Dear colleague,

In the steady state, a collisionless gas that arrives uniformly and isotropically, and that the walls re-emit diffusely and do not consume, strikes the floor of a deep via at the same rate per unit area as it strikes the open wafer. I shall build this statement for you in six problems, and in a seventh apply it to O₂ in your silica-lined via of aspect ratio 50.

By a feature I mean a cavity of finite volume $V$ below the flat top surface of a wafer. It has one opening, the mouth $M$, a plane region of area $S_M$ in that surface. Its wall $W$, floor included, is piecewise smooth and has a finite area $S_W$. The flux $\Gamma$ on a surface element is the number of molecules arriving per unit area and time, with the departing ones not subtracted. Polar angles $\theta$ are measured from the normal that points into the gas, and at the mouth from the normal that points into the feature. My premises are these.

1. **Free flight.** Inside the feature the molecules move on straight lines, without forces and without collisions among themselves.
2. **Isotropic supply.** The molecules that enter the mouth or strike the top surface come from a uniform, isotropic gas of number density $n$ and mean speed $\bar v$.
3. **Diffuse re-emission.** Of the molecules leaving a wall element, the fraction $\cos\theta\,d\Omega/\pi$ goes into the solid angle $d\Omega$, whatever their directions of arrival. This is the cosine law.
4. **Steady state without loss.** Each wall element emits as many molecules per unit time as it receives. None are consumed, produced or carried along the wall.
5. **Connection.** Every smooth point of the wall lies in a small patch that is linked to the mouth by a finite chain of patches, each in unobstructed view of the next.

## Problem 1. The open field

*Find the flux $\Gamma_0$ on the top surface and the angular distribution of the molecules that enter the mouth.*

**Solution.** Let $g(v)\,dv$ be the fraction of the outside molecules with speeds in $dv$. By isotropy, the number per unit volume that also move within $d\Omega$ is $n\,g(v)\,dv\,d\Omega/4\pi$. Those that reach an element $dS$ in the time $dt$ fill a slanted cylinder of volume $v\cos\theta\,dS\,dt$. Integration over the speeds gives

$$d\Gamma=\frac{n\bar v}{4\pi}\cos\theta\,d\Omega .$$

Over a hemisphere,

$$\int\cos\theta\,d\Omega=2\pi\int_0^{\pi/2}\cos\theta\sin\theta\,d\theta=\pi, \tag{1}$$

so that

$$\Gamma_0=\frac{n\bar v}{4},\qquad d\Gamma=\Gamma_0\,\frac{\cos\theta\,d\Omega}{\pi}. \tag{2}$$

The second relation is the cosine law of premise 3. Seen from inside the feature, the mouth is therefore a diffuse emitter that sends out $\Gamma_0$ molecules per unit area and time.

For an ideal Maxwellian gas of molecular mass $m$, temperature $T$ and pressure $p=nk_BT$, the mean speed is $\bar v=\sqrt{8k_BT/\pi m}$. You can then obtain the open-field flux from your pressure reading:

$$\Gamma_0=\frac{p}{\sqrt{2\pi mk_BT}}. \tag{3}$$

## Problem 2. The balance of one wall element

*Derive an equation for the steady flux $\Gamma(\mathbf r)$ on the wall.*

**Solution.** Take two elements, $dS$ at $\mathbf r$ and $dS'$ at $\mathbf r'$, a distance $R$ apart. The line joining them makes the angles $\theta$ and $\theta'$ with their normals. By premise 4, $dS'$ emits $\Gamma(\mathbf r')\,dS'$ molecules per unit time. Seen from $\mathbf r'$, the element $dS$ subtends the solid angle $\cos\theta\,dS/R^2$. By premises 1 and 3 it receives the fraction $\cos\theta'\cos\theta\,dS/\pi R^2$ of that emission, provided nothing stands between them.

The contribution of $dS'$ to the flux at $\mathbf r$ is thus $K(\mathbf r,\mathbf r')\,\Gamma(\mathbf r')\,dS'$, with

$$K(\mathbf r,\mathbf r')=\chi\,\frac{\cos\theta\cos\theta'}{\pi R^2}. \tag{4}$$

Here $\chi=1$ if the two elements see each other and $\chi=0$ otherwise. By Problem 1 the same kernel holds for an element of the mouth, with $\Gamma_0$ as its emission. Adding all contributions gives

$$\Gamma(\mathbf r)=\Gamma_0\,f(\mathbf r)+\int_W K(\mathbf r,\mathbf r')\,\Gamma(\mathbf r')\,dS', \tag{5}$$

where

$$f(\mathbf r)=\int_M K(\mathbf r,\mathbf r')\,dS'$$

is the view factor of the mouth. The first term of (5) is the direct flux and the second the re-emitted flux. The speeds of the re-emitted molecules do not enter, so neither does the wall temperature.

## Problem 3. Two properties of the kernel

*Show that $K$ is symmetric, and find its integral over the wall.*

**Solution.** Exchanging the two points exchanges $\theta$ with $\theta'$ and leaves $R$ and $\chi$ unchanged. Both cosines are non-negative for elements that see each other. Hence

$$K(\mathbf r,\mathbf r')=K(\mathbf r',\mathbf r)\ge 0. \tag{6}$$

For the integral, place yourself at $\mathbf r$. A visible element $dS'$ subtends the solid angle $d\Omega=\cos\theta'\,dS'/R^2$, so that

$$K\,dS'=\frac{\cos\theta\,d\Omega}{\pi}.$$

The distance and the tilt of the emitting element have dropped out. Each ray from $\mathbf r$ into the gas first meets either the wall or the mouth, and $\chi$ removes whatever lies behind that first meeting. The visible parts of wall and mouth therefore cover the hemisphere once. With (1) we obtain the sum rule

$$f(\mathbf r)+\int_W K(\mathbf r,\mathbf r')\,dS'=1. \tag{7}$$

No convexity was used, so (7) holds for bowed, tapered and undercut profiles as well as for straight ones.

## Problem 4. The uniform flux theorem

*Solve (5), and prove that it has no other bounded solution.*

**Solution.** Insert the constant $\Gamma=\Gamma_0$. The right side of (5) becomes $\Gamma_0$ times the left side of (7), which is $\Gamma_0$. The constant is a solution.

Now let $\Gamma$ be any bounded solution and put $u=\Gamma-\Gamma_0$. Write $u'$ for $u(\mathbf r')$. Subtracting the two balances removes the direct term:

$$u=\int_W K\,u'\,dS'. \tag{8}$$

Multiply (8) by $u$ and integrate over the wall. On the left, multiply $u^2$ by unity in the form (7). All integrals are finite because $u$ is bounded and $S_W$ is finite, and the result is

$$\int_W f\,u^2\,dS+\int_W\!\int_W K\,(u^2-uu')\,dS\,dS'=0 .$$

By the symmetry (6), $u^2$ in the double integral may be replaced by $(u^2+u'^2)/2$. This completes a square:

$$\int_W f\,u^2\,dS+\frac12\int_W\!\int_W K\,(u-u')^2\,dS\,dS'=0. \tag{9}$$

Neither term can be negative, so both vanish. The first makes $u$ zero on every patch that sees the mouth. The second makes $u$ equal on any two patches that see each other. By premise 5 the value zero passes along a chain from the mouth to every patch. This establishes $u=0$ apart from a set of zero area. Such a set contributes nothing to the integral in (8), so $u=0$ at every smooth point of the wall.

**Theorem.** Under premises 1 to 5, the steady flux on every wall element is the open-field flux,

$$\Gamma(\mathbf r)=\Gamma_0=\frac{n\bar v}{4}, \tag{10}$$

whatever the shape and the aspect ratio of the feature.

The direct and re-emitted parts are then $f\,\Gamma_0$ and $(1-f)\,\Gamma_0$. The wall that hides part of the outside gas from an element supplies the same flux that the hidden gas would have supplied.

## Problem 5. The gas inside the feature

*(a) Find the mean number of wall hits and the mean path length of a molecule between entering and leaving. (b) Find the number density when the outside gas is Maxwellian at $T$ and the wall emits with the Maxwellian speeds of a uniform temperature $T_w$.*

**Solution.** (a) Molecules enter at the rate $\Gamma_0S_M$ and, by (10), strike the wall at the rate $\Gamma_0S_W$. In the steady state the ratio of these rates is the mean number of hits per visit:

$$\bar N=\frac{S_W}{S_M}. \tag{11}$$

The same argument applies to any part of the wall, with its own area in place of $S_W$.

For the path length, define the intensity $I$ as the number of molecules per unit time and solid angle that cross a unit area normal to their direction. A diffuse emitter of strength $\Gamma_0$ has $I=\Gamma_0/\pi$ in all directions. A narrow pencil joining two elements carries $I\cos\theta\cos\theta'\,dS\,dS'/R^2$ molecules per unit time. The geometric factor is the same at both ends and no molecules are lost between them, so $I$ is constant along a ray.

Trace any ray backward from an interior point. It ends on the wall or on the mouth, and both emit $\Gamma_0$. Thus $I=\Gamma_0/\pi$ at every interior point and in every direction. The net flow through any surface inside the feature is zero, and the mouth returns $\Gamma_0$ to the outside with a cosine distribution.

Molecules of speed $v$ that carry the intensity $I$ within $d\Omega$ contribute $I\,d\Omega/v$ to the density, and each travels the distance $v$ per unit time. The total distance travelled per unit volume and time is therefore $\int I\,d\Omega=4\Gamma_0$. Multiplying by $V$ and dividing by the entry rate gives the mean path per visit:

$$\bar\ell=4\cdot\frac{V}{S_M}. \tag{12}$$

(b) By Problem 1, the molecules crossing a plane have the speed distribution $v\,g(v)/\bar v$, over which the mean of $1/v$ is $1/\bar v$. I take the wall to emit the corresponding distribution at $T_w$, with $\bar v_w=\bar v\sqrt{T_w/T}$ in place of $\bar v$. Let the mouth, seen from an interior point, fill the fraction $\omega$ of the full solid angle $4\pi$. Adding the rays from the mouth and those from the wall gives

$$n_{\rm in}=4\Gamma_0\left(\frac{\omega}{\bar v}+\frac{1-\omega}{\bar v_w}\right)=n\left[\omega+(1-\omega)\sqrt{\frac{T}{T_w}}\right]. \tag{13}$$

The density thus varies with position when $T_w\ne T$, while the flux stays uniform. For $T_w=T$ the feature holds a Maxwellian gas of density $n$. The mean time spent in flight per visit is then the number of molecules in flight divided by the entry rate:

$$\tau=\frac{nV}{\Gamma_0S_M}=\frac{\bar\ell}{\bar v}. \tag{14}$$

## Problem 6. A cylindrical via

*For a flat-bottomed cylinder of diameter $d$, depth $L$ and aspect ratio $A=L/d$, divide the flux on the side wall and at the centre of the floor according to its sources. Find also the fraction of the entering molecules that reach the floor on their first flight.*

**Solution.** Measure lengths in units of $d$, and let $x$ be the depth below the mouth. Take two points of the side wall with axial separation $\xi\ge0$ and azimuthal separation $2\psi$, where $0\le\psi\le\pi$. Their transverse chord has the length $\sin\psi$, and its projection on either normal is $\sin^2\psi$. Hence

$$R^2=\sin^2\psi+\xi^2,\qquad \cos\theta=\cos\theta'=\frac{\sin^2\psi}{R},\qquad dS'=d\psi\,dx'.$$

By (4), a ring of height $dx'$ has the view factor $k(\xi)\,dx'$, with

$$k(\xi)=\frac1\pi\int_0^\pi\frac{\sin^4\psi\,d\psi}{(\sin^2\psi+\xi^2)^2}.$$

Put $b=\xi^2$ and use the integral

$$J(b)=\frac1\pi\int_0^\pi\frac{d\psi}{\sin^2\psi+b}=\frac{1}{\sqrt{b(b+1)}}.$$

Writing the numerator as $[(\sin^2\psi+b)-b]^2$ gives $k=1-2bJ-b^2\,dJ/db$, that is,

$$k(\xi)=1-\frac{\xi\,(2\xi^2+3)}{2(1+\xi^2)^{3/2}}. \tag{15}$$

The rays from a side-wall element that pass through a cross-section at the distance $\xi$ are those that would meet the wall of an endless tube beyond that distance. The view factor of the cross-section is therefore

$$G(\xi)=\int_\xi^\infty k(\xi')\,d\xi'=\frac{\xi^2+\tfrac12}{\sqrt{1+\xi^2}}-\xi, \tag{16}$$

with $G(0)=1/2$. Since all surfaces emit $\Gamma_0$, the view factors are also the shares of the flux. At depth $x$ the mouth supplies $G(x)$, the floor supplies $G(A-x)$, and the side wall supplies

$$\int_0^A k(|x-x'|)\,dx'=1-G(x)-G(A-x). \tag{17}$$

The three shares add to unity at every depth.

Equations (16) and (17) divide the flux on the side wall among its three sources, and I have plotted these shares against depth, on a logarithmic scale, for your via with $A$ = 50. The share of the mouth falls from 1/2 at the rim to 1.0 × 10⁻⁶ at the bottom, and that of the floor is its mirror image. The side wall supplies the rest, which is nearly everything beyond a few diameters from either end, so the total stays at $\Gamma_0$.

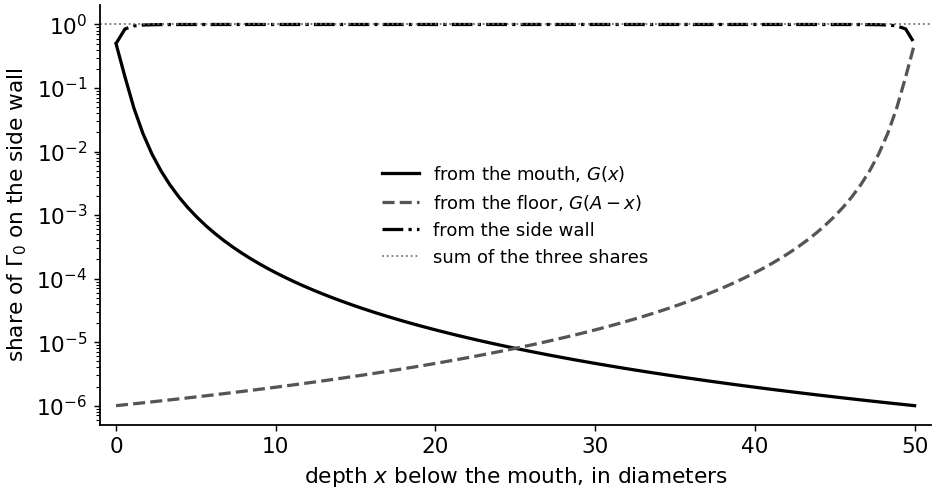

From the centre of the floor, the mouth fills a cone of half-angle $\beta$ with $\tan\beta=A^{-1}/2$. Integrating $\cos\theta\,d\Omega/\pi$ over this cone gives

$$f_c=\sin^2\beta=\frac{1/4}{A^2+1/4}. \tag{18}$$

A side-wall ring at the height $y$ above the floor has $R^2=y^2+1/4$, $\cos\theta=y/R$, $\cos\theta'=R^{-1}/2$ and area $\pi\,dy$. The side wall therefore supplies

$$\int_0^A\frac{y\,dy}{2\,(y^2+\tfrac14)^2}=1-\frac{1/4}{A^2+1/4}, \tag{19}$$

which makes up what the direct share (18) lacks.

Finally, a ring at depth $x$ has the area $\pi\,dx$ and the mouth has the area $\pi/4$. The ring thus takes the fraction $4\cdot G(x)\,dx$ of the entering molecules on their first flight. The remainder reach the floor:

$$P=1-4\int_0^A G(x)\,dx=\left(\sqrt{1+A^2}-A\right)^2. \tag{20}$$

For this shape, (11), (12) and (14) become

$$\bar N=4\cdot A+1,\qquad \bar\ell=4\cdot L,\qquad \tau=4\cdot\frac{L}{\bar v}. \tag{21}$$

## Problem 7. Oxygen in your via

*The via has a diameter of 100 nm and an aspect ratio of 50. The outside gas is O₂, of molecular mass 32 amu, at 2 Pa and 300 K, and the wall has the same temperature. Represent the silica lining by a model wall that is assumed to re-emit O₂ diffusely, without loss and with the Maxwellian speeds of its own temperature. Treat the molecules as hard spheres with an assumed diameter $\sigma$ of 0.4 nm. Check the free-flight premise, find the flux throughout the via, and find what changes if you heat the wall to 400 K while the incoming gas is kept as it is.*

**Solution.** The depth is 5 µm. The outside gas has a density of 4.83 × 10¹⁴ cm⁻³ and a mean speed of 446 m/s. By (3), the open-field flux is 5.38 × 10¹⁸ cm⁻² s⁻¹, so 4.22 × 10⁸ molecules enter the via per second.

By (21), a molecule in the model via makes on average 201 wall hits per visit. It travels 20 µm and spends 44.9 ns in flight.

The hard-sphere mean free path of a Maxwellian gas is $\lambda=1/(\sqrt2\,\pi\sigma^2n)$, here 2.91 mm. In the gas found in Problem 5, a molecule would collide with others at the mean rate $\bar v/\lambda$. The expected number of such collisions per visit is $\bar v\tau/\lambda=\bar\ell/\lambda$, which is 0.00686. Fewer than one visit in a hundred would contain a collision between molecules, and to this extent the model meets premise 1. Premise 5 holds because every element of a cylinder's wall sees the mouth. The other premises are the assumed conditions of the problem.

Equations (16) to (19) give the following shares of $\Gamma_0$. The last column is their sum multiplied by $\Gamma_0$.

| Receiving element | From mouth | From floor | From side wall | Flux in cm⁻² s⁻¹ |
|---|---|---|---|---|
| Side wall, $x$ = 1 | 0.0607 | 1.06 × 10⁻⁶ | 0.939339 | 5.38 × 10¹⁸ |
| Side wall, $x$ = 5 | 9.61 × 10⁻⁴ | 1.37 × 10⁻⁶ | 0.999037 | 5.38 × 10¹⁸ |
| Side wall, $x$ = 25 | 7.99 × 10⁻⁶ | 7.99 × 10⁻⁶ | 0.999984 | 5.38 × 10¹⁸ |
| Side wall, $x$ = 49 | 1.06 × 10⁻⁶ | 0.0607 | 0.939339 | 5.38 × 10¹⁸ |
| Centre of floor | 1.00 × 10⁻⁴ | 0 | 0.999900 | 5.38 × 10¹⁸ |

At the centre of the floor the direct flux is 5.38 × 10¹⁴ cm⁻² s⁻¹, and the side wall supplies all the rest. By (20), the fraction of the entering molecules that reach the floor on their first flight is 1.00 × 10⁻⁴. Yet the floor has the same area as the mouth, so by (11) it receives on average one hit for each molecule that enters.

Now heat the wall to 400 K. Just above the centre of the floor the mouth fills the fraction $\omega=(1-\cos\beta)/2$ of the full solid angle, which is 2.50 × 10⁻⁵. By (13) the density there falls to 0.866 times the outside density. The balance (5) contains no wall temperature, so every entry in the table stays as it is.

At either wall temperature, each element of the model via, from the rim to the floor 5 µm below it, receives the open-field flux of 5.38 × 10¹⁸ O₂ molecules per square centimetre and second.

With best regards